# Steady segregation layer: two silicon sites

## Premises

- Arsenic-doped silicon oxidises in steam at 850 °C. The oxide thickness grows at constant rate $v$, and arsenic does not diffuse in the oxide.
- Oxide of unit thickness consumes silicon of thickness $a$. The interface therefore advances into the silicon at $u=av$.
- $x\ge 0$ is the distance from the moving interface into the silicon. The diffusivity $D$ is constant, and the bulk concentration is $C_b$.
- Segregation convention: $m=C_{\rm Si}/C_{\rm ox}$ at the interface, with local equilibrium.
- No arsenic escapes except into the oxide.

Define $\ell=D/u$. The oxide recedes from the interface at $v$, so it captures $vC_{\rm ox}=sC(0)$ per area and time, with $s=v/m$.

## Two-site model

Site 0 lies at $x=0$, site 1 at $x=h$. Let $G$ be the flux toward the interface. For constant $G$ between the sites,

$$G=D\,C'+uC .$$

Multiply by $e^{x/\ell}/D$ and integrate from 0 to $h$. With $q=e^{-h/\ell}$,

$$G=\frac{u\,(C_1-qC_0)}{1-q}.$$

The bulk feeds site 1 at the rate $uC_b$. The balances are

$$w_0\dot C_0=G-sC_0,\qquad w_1\dot C_1=uC_b-G .$$

The effective widths are chosen as

$$w_0=\int_0^h e^{-x/\ell}dx=\ell(1-q),\qquad w_1=\int_h^\infty e^{-(x-h)/\ell}dx=\ell .$$

**Steady state.** Both balances vanish, so $sC_0=G=uC_b$. Since $u/s=am$,

$$C_0=am\,C_b,\qquad C_1=(1-q)C_b+qC_0=C_b+(am-1)C_b\,e^{-h/\ell}.$$

**Stored excess.**

$$Q=w_0(C_0-C_b)+w_1(C_1-C_b)=(am-1)C_b\,\ell\,[(1-q)+q]=(am-1)C_b\,\frac{D}{av}.$$

**Approach to it.** Let $r=s/u=1/(am)$. In units of $u/\ell$, the deviations from the steady state evolve with the matrix

$$M=\begin{pmatrix}-\dfrac{q/(1-q)+r}{1-q} & \dfrac{1}{(1-q)^2}\\ \dfrac{q}{1-q} & -\dfrac{1}{1-q}\end{pmatrix},$$

$$-\operatorname{tr}M=T=\frac{1+r(1-q)}{(1-q)^2},\qquad \det M=\Delta=\frac{r}{(1-q)^2}.$$

The off-diagonal elements are positive, so the eigenvalues are real. With $T>0$ and $\Delta>0$ both are negative, and every start ends in the steady state. The slower decay rate is

$$\lambda_2=\frac{u}{\ell}\,\frac{T-\sqrt{T^2-4\Delta}}{2}.$$

## General statement

In the half-space,

$$\partial_tC=D\,C''+uC',\qquad D\,C'(0)+uC(0)=sC(0),\qquad C(\infty)=C_b .$$

The steady flux toward the interface is $uC_b$ everywhere, hence $C'=-(C-C_b)/\ell$ and $C(0)=amC_b$:

$$\boxed{C(x)=C_b+(am-1)C_b\,e^{-avx/D}},\qquad \boxed{Q=(am-1)C_b\frac{D}{av}} .$$

Here $Q=\int_0^\infty(C-C_b)\,dx$. It is positive (pile-up) for $am>1$ and negative (depletion) for $am<1$.

**Long times.** Start from uniform $C_b$ and write the deviation from the steady profile as $e^{-x/2\ell}g(x,t)$. Then

$$\partial_tg=D\,g''-\frac{u^2}{4D}g,\qquad D\,g'(0)=\left(s-\frac u2\right)g(0).$$

This problem is self-adjoint, and the initial $g\propto e^{-x/2\ell}$ is square-integrable. The continuous decay rates start at $u^2/4D$. For $am>2$ there is one bound mode besides, with deviation $\propto e^{-(u-s)x/D}$ and rate

$$\lambda_\infty=\frac{s(u-s)}{D}>0 .$$

All rates are positive, so the boxed profile is the long-time limit.

## Numbers

Given: $m=$ 10, $C_b=$ 10¹⁹ cm⁻³, $h=$ 5 nm. Assumed model parameters: $a=$ 0.44, $v=$ 0.006 nm/s, $D=$ 10⁻¹⁶ cm²/s. The temperature enters through $m$, $v$ and $D$.

These give $am=$ 4.40, $u=$ 0.00264 nm/s, $\ell=$ 3.79 nm and $q=$ 0.267.

| Quantity | Two sites | Half-space |
|---|---|---|
| $C(0)$ in cm⁻³ | 4.40 × 10¹⁹ | 4.40 × 10¹⁹ |
| $C(h)$ in cm⁻³ | 1.91 × 10¹⁹ | 1.91 × 10¹⁹ |
| $Q$ in cm⁻² | 1.29 × 10¹³ | 1.29 × 10¹³ |
| Slowest decay time in s | 6630 | 8170 |

The first three rows agree identically, for every $h>0$. Since $h$ is free, site 1 traces the whole steady profile. The decay times differ: two sites carry two decay modes, whereas the half-space carries a continuum and, here, the bound mode.

The plot below shows the steady half-space profile $C(x)$ for the growth rate $v=$ 0.006 nm/s and for half and twice that rate, with $m=$ 10, $a=$ 0.44, $D=$ 10⁻¹⁶ cm²/s and $C_b=$ 10¹⁹ cm⁻³ held fixed. All three curves start from the same $C(0)$ and fall to $C_b$; the faster the oxide grows, the thinner the pile-up layer.

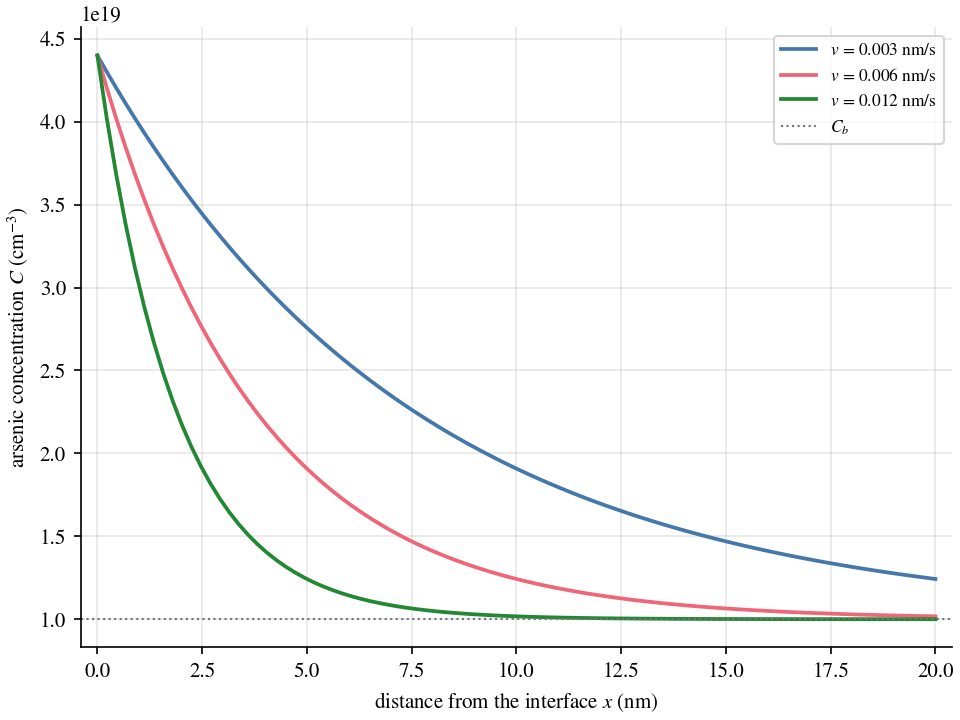

## Consequences

- $C(0)/C_b=am$ contains neither $v$ nor $D$. These set the thickness $\ell=D/(av)$.
- Doubling $v$ at fixed $a$, $m$, $D$ and $C_b$ leaves $C(0)$ unchanged and halves $Q$.
- In the steady state $C_{\rm ox}=C(0)/m=aC_b$: the new oxide takes up as much arsenic as the silicon it consumes would hold at the bulk concentration $C_b$, and the excess $Q$ moves with the interface.